## Conversion of a ramped breakdown field to a constant-field lifetime

### Premises and conventions

A capacitor holds a dielectric in a uniform field of magnitude $E\ge 0$. Temperature and polarity are fixed. The symbol $\ln$ is the natural logarithm, and $\gamma>0$ is measured in units of inverse field. The derivation rests on four premises.

1. **Lifetime law.** At constant field the time to breakdown is
$$t_f(E)=t_0\,e^{-\gamma E},\tag{1}$$
with $t_0>0$ and $\gamma$ independent of field and time. The law is taken to hold from zero field up to the highest field reached.

2. **Damage state.** The condition of the dielectric is described by one variable $x$, which grows from $x_0$ in the unstressed capacitor to $x_f$ at breakdown. Neither value depends on the field. The growth rate is a product,
$$\frac{dx}{dt}=k(E)\,h(x),\tag{2}$$
with $k>0$, $h>0$ and a finite integral of $1/h$ from $x_0$ to $x_f$.

3. **Ramp.** The field rises from zero as $E(t)=Rt$, with constant rate $R>0$, until breakdown at the field $E_b$.

4. **No earlier damage.** The state is $x_0$ when the ramp starts.

The quantity sought is the lifetime that the same capacitor would have had at a constant field $E$, expressed through $E_b$, $R$ and $\gamma$.

### From the damage state to a sum of life fractions

Separating the variables in (2) and integrating up to breakdown at time $t_b$ gives
$$\int_0^{t_b}k(E(t))\,dt=\int_{x_0}^{x_f}\frac{dx}{h(x)}\equiv C.\tag{3}$$
The constant $C$ contains the end points and $h$, but not the history of the field. At constant field, $t_b=t_f(E)$ and the left side is $k(E)\,t_f(E)$. Therefore
$$k(E)=\frac{C}{t_f(E)}.\tag{4}$$
Inserting (4) in (3) and dividing by $C$ yields the condition for breakdown under a varying field:
$$\int_0^{t_b}\frac{dt}{t_f(E(t))}=1.\tag{5}$$
Each interval $dt$ uses up the fraction $dt/t_f$ of the life, and breakdown occurs when the fractions add up to one. The function $h$ has dropped out, so damage that accelerates as it grows obeys the same condition as damage that grows evenly. The accumulated life fraction
$$D(t)=\int_0^{t}\frac{dt'}{t_f(E(t'))}\tag{6}$$
is called the damage below. It starts at 0 and reaches 1 at breakdown.

### The ramp integral

With (1) and $E(t)=Rt$, the damage is
$$D(t)=\frac{1}{t_0}\int_0^t e^{\gamma Rt'}\,dt'=\frac{e^{\gamma Rt}-1}{\gamma R\,t_0}.\tag{7}$$
This function is continuous, increases strictly from zero and grows without bound. It therefore equals one at a single time $t_b=E_b/R$. Setting $D(t_b)=1$ gives
$$t_0=\frac{e^{\gamma E_b}-1}{\gamma R}.\tag{8}$$
Substitution of (8) in (1) gives the conversion:
$$\boxed{\,t_f(E)=\frac{\left(e^{\gamma E_b}-1\right)e^{-\gamma E}}{\gamma R}\,}\tag{9}$$

The dimensions agree: $\gamma R$ is an inverse time, and the exponents are pure numbers. In the limit $\gamma\to0$ the lifetime no longer depends on field, and (9) becomes $E_b/R$, which is the duration of the ramp.

If the 1 in the bracket is dropped, (9) becomes
$$t_f(E)\simeq\frac{e^{\gamma(E_b-E)}}{\gamma R}.\tag{10}$$
The ratio of (9) to (10) is $1-e^{-\gamma E_b}$. The condition for using (10) is thus $\gamma E_b\gg1$, and its relative error follows from the same factor.

### Where on the ramp the damage accrues

At the breakdown field itself, (9) reads
$$t_f(E_b)=\frac{1-e^{-\gamma E_b}}{\gamma R}.\tag{11}$$
For $\gamma E_b\gg1$ this is the time in which the ramp crosses a field interval $1/\gamma$.

The share of the damage present when the field is still $\Delta$ below breakdown, with $0<\Delta\le E_b$, follows from (7) and (8):
$$D=\frac{e^{\gamma(E_b-\Delta)}-1}{e^{\gamma E_b}-1}<e^{-\gamma\Delta}.\tag{12}$$
To prove the inequality, write $a=e^{\gamma E_b}>1$ and $q=e^{-\gamma\Delta}<1$. Then $aq-1<aq-q=q(a-1)$, and division by $a-1>0$ gives (12). For $\gamma E_b\ge1$, setting $\Delta=1/\gamma$ shows that more than the fraction $1-1/e$ of the damage arises in the last interval $1/\gamma$.

A constant field $E_{\rm eq}$ that causes breakdown in the same time as the ramp satisfies $t_f(E_{\rm eq})=E_b/R$. From (9),
$$e^{\gamma E_{\rm eq}}=\frac{e^{\gamma E_b}-1}{\gamma E_b}=\frac{1}{E_b}\int_0^{E_b}e^{\gamma E}\,dE,\tag{13}$$
so that
$$E_{\rm eq}=E_b-\frac1\gamma\ln\frac{\gamma E_b}{1-e^{-\gamma E_b}}.\tag{14}$$
The ramp is equivalent in duration and damage to a constant field at which the damage rate equals its average over the ramp.

### Dependence of the breakdown field on ramp rate

Solving (8) for the breakdown field gives
$$E_b(R)=\frac1\gamma\ln\left(1+\gamma R\,t_0\right).\tag{15}$$
Here $t_0$ and $\gamma$ are held fixed, as they describe the capacitor and not the test. Differentiation with respect to $\ln R$ gives
$$\frac{dE_b}{d\ln R}=\frac1\gamma\,\frac{\gamma Rt_0}{1+\gamma Rt_0}=\frac{1-e^{-\gamma E_b}}{\gamma},\tag{16}$$
where the last step uses $1+\gamma Rt_0=e^{\gamma E_b}$.

For a finite change by a factor of ten, (15) gives
$$E_b(10R)-E_b(R)=\frac1\gamma\ln\frac{1+10\,\gamma Rt_0}{1+\gamma Rt_0}.\tag{17}$$
With $u=\gamma Rt_0$, the fraction can be rewritten as
$$\frac{1+10u}{1+u}=10\left[1-\frac{9}{10(1+u)}\right].$$
Since $1+u=e^{\gamma E_b(R)}$, the shift is
$$E_b(10R)-E_b(R)=\frac{\ln10}{\gamma}+\frac1\gamma\ln\left[1-\frac{9}{10}e^{-\gamma E_b(R)}\right].\tag{18}$$
The second term is negative and tends to zero as $\gamma E_b(R)\to\infty$. In that limit the breakdown field rises by $\ln10/\gamma$ per decade of ramp rate. A faster ramp gives a higher breakdown field because it spends less time in each field interval.

### Obtaining $\gamma$ from two ramp rates

A single ramp fixes one relation between $t_0$ and $\gamma$, namely (8). A second ramp supplies the other. Let two capacitors with equal $t_0$ and equal $\gamma$ break at $E_1$ and $E_2>E_1$ under the rates $R_1$ and $R_2$. Dividing (8) for one by (8) for the other removes $t_0$:
$$\frac{e^{\gamma E_2}-1}{e^{\gamma E_1}-1}=\frac{R_2}{R_1}.\tag{19}$$
Call the left side $\varphi(\gamma)$. With $y_i=\gamma E_i$, its logarithmic derivative is
$$\frac{d\ln\varphi}{d\gamma}=\frac1\gamma\left[\frac{y_2}{1-e^{-y_2}}-\frac{y_1}{1-e^{-y_1}}\right].\tag{20}$$
The function $y/(1-e^{-y})$ increases for $y>0$: the numerator of its derivative is $1-e^{-y}-ye^{-y}=e^{-y}(e^y-1-y)>0$. Hence $\varphi$ increases strictly, from $E_2/E_1$ at $\gamma\to0$ to infinity. Equation (19) has one positive solution if $R_2/R_1>E_2/E_1$, and none otherwise.

For $\gamma E_1\gg1$ the two ones in (19) can be dropped, and
$$\gamma\simeq\frac{\ln(R_2/R_1)}{E_2-E_1}.\tag{21}$$
The solution of (19) lies below this estimate, because $\varphi(\gamma)=e^{\gamma(E_2-E_1)}(1-e^{-\gamma E_2})/(1-e^{-\gamma E_1})$ and the last quotient exceeds one.

### A population of capacitors

Let $t_0$ vary from capacitor to capacitor while $\gamma$ is common to all. At fixed $R$ and $E$, (9) is a strictly increasing function of $E_b$. The capacitors with breakdown field up to $E_b$ are therefore the same ones whose lifetime at $E$ is at most $t_f(E)$. Each quantile of breakdown field is converted by (9) into the same quantile of lifetime; in particular, the median goes into the median.

The mean behaves differently. The second derivative of (9) with respect to $E_b$ is positive, so the function is convex. By Jensen's inequality, when the means exist, the mean lifetime is at least the value that (9) gives for the mean breakdown field.

Suppose that the lifetimes at $E$ follow a Weibull distribution with shape $\beta$ and scale $\eta(E)=\eta_0e^{-\gamma E}$. The fraction broken up to the field $E_b$ is then
$$F(E_b)=1-\exp\left\{-\left[\frac{e^{\gamma E_b}-1}{\gamma R\,\eta_0}\right]^{\beta}\right\}.\tag{22}$$
The field $E$ has cancelled, as it must for a distribution measured on the ramp. Taking logarithms twice and differentiating gives
$$\frac{d}{dE_b}\ln\left[-\ln(1-F)\right]=\frac{\beta\gamma}{1-e^{-\gamma E_b}}.\tag{23}$$
For $\gamma E_b\gg1$ the slope of this plot against breakdown field is $\beta\gamma$. With $\gamma$ from two ramp rates, the slope yields $\beta$.

### Ramps that start above zero, and the low-field part of the law

If the ramp starts at $E_s$ instead of zero, then $E(t)=E_s+Rt$ and breakdown occurs at $t_b=(E_b-E_s)/R$. Condition (5) becomes
$$\frac{1}{t_0}\int_0^{(E_b-E_s)/R}e^{\gamma(E_s+Rt)}\,dt=\frac{e^{\gamma E_b}-e^{\gamma E_s}}{\gamma Rt_0}=1.\tag{24}$$
The bracket in (9) is then replaced by $e^{\gamma E_b}-e^{\gamma E_s}$.

The same integral shows how much depends on the law at low fields. Let (1) hold for $E\ge E_c$, where $E_c<E_b$, and let the damage rate below $E_c$ lie anywhere between zero and the value extrapolated from (1). For a ramp from zero, the damage below $E_c$ then lies between zero and $(e^{\gamma E_c}-1)/(\gamma Rt_0)$. Adding the damage above $E_c$ and setting the sum to one gives
$$\frac{e^{\gamma E_b}-e^{\gamma E_c}}{\gamma R}\le t_0\le\frac{e^{\gamma E_b}-1}{\gamma R}.\tag{25}$$
For any $E\ge E_c$, (9) is thus an upper bound on the lifetime, and the lifetime falls short of it by at most the fraction
$$\delta=\frac{e^{\gamma E_c}-1}{e^{\gamma E_b}-1}.\tag{26}$$

### Propagation of errors

The logarithm of (9) is $\ln t_f=\ln(e^{\gamma E_b}-1)-\gamma E-\ln\gamma-\ln R$. At fixed $R$ and $E$ its differential is
$$d\ln t_f=\frac{\gamma\,dE_b}{1-e^{-\gamma E_b}}+\left[\frac{E_b}{1-e^{-\gamma E_b}}-E-\frac1\gamma\right]d\gamma.\tag{27}$$
The second bracket is positive for $E\le E_b-1/\gamma$, since its first term exceeds $E_b$. In that range, too large a value of $\gamma$ makes the converted lifetime too long. For $\gamma E_b\gg1$ the bracket is $E_b-E-1/\gamma$, so for $E<E_b-1/\gamma$ the sensitivity to $\gamma$ grows with the distance between the breakdown field and the field of interest.

### Numerical illustration

A model capacitor with an SiO$_2$ dielectric is ramped from zero at 0.01 MV/cm per second. Its field acceleration parameter is assumed to be $\gamma=$ 4 cm/MV, and its breakdown field on this ramp is assumed to be $E_b=$ 11 MV/cm. The lifetime is sought at a constant field of 7 MV/cm. All results below belong to this model.

**Size of the exponent.** The product $\gamma E_b$ is 44, and $e^{-\gamma E_b}$ is 7.8 × 10⁻²⁰. The condition $\gamma E_b\gg1$ is met.

**Ramp.** Breakdown comes after $E_b/R=$ 1100 s. By (11), the lifetime at a constant field equal to $E_b$ is 25 s. By (14), a constant field of 10.1 MV/cm would cause breakdown in the same time as the ramp.

**Lifetime.** Equation (9) gives
$$t_f=\frac{(e^{\gamma E_b}-1)\,e^{-\gamma E}}{\gamma R},$$
which is 2.22 × 10⁸ s at 7 MV/cm. This is 2.02 × 10⁵ times the duration of the ramp. If the lifetime law is trusted only from 7 MV/cm upward, (26) with $E_c=E$ limits the shortfall to a fraction of 1.1 × 10⁻⁷.

**Ramp rate.** Raising the rate tenfold raises the breakdown field by 0.576 MV/cm, according to (17).

**Sensitivity.** With the same breakdown field but an assumed alternative value $\gamma=$ 3.5 cm/MV, the lifetime at 7 MV/cm becomes 3.44 × 10⁷ s, which is 0.155 times the value found above.

The plot below shows the lifetime (9) against the constant field $E$ for $\gamma=$ 4 and 3.5 cm/MV, with $E_b=$ 11 MV/cm and $R=$ 0.01 MV/cm per second held fixed. The two curves lie close together near the breakdown field and spread apart towards low fields, where the choice of $\gamma$ matters most. Each curve crosses the horizontal line, the duration of the ramp, at its equivalent field $E_{\rm eq}$.

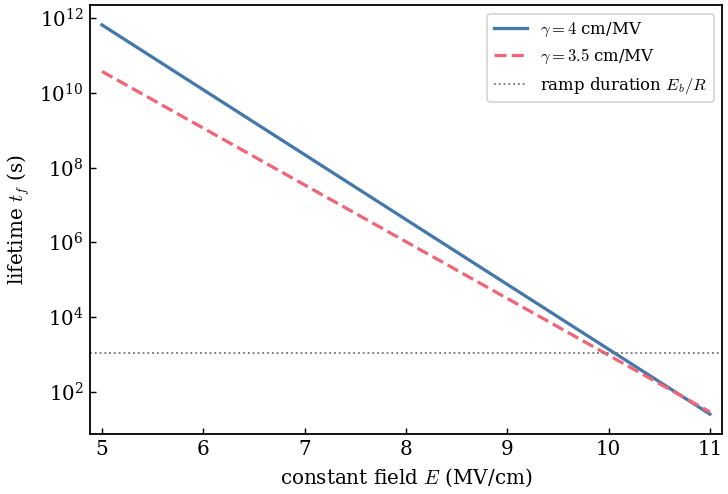

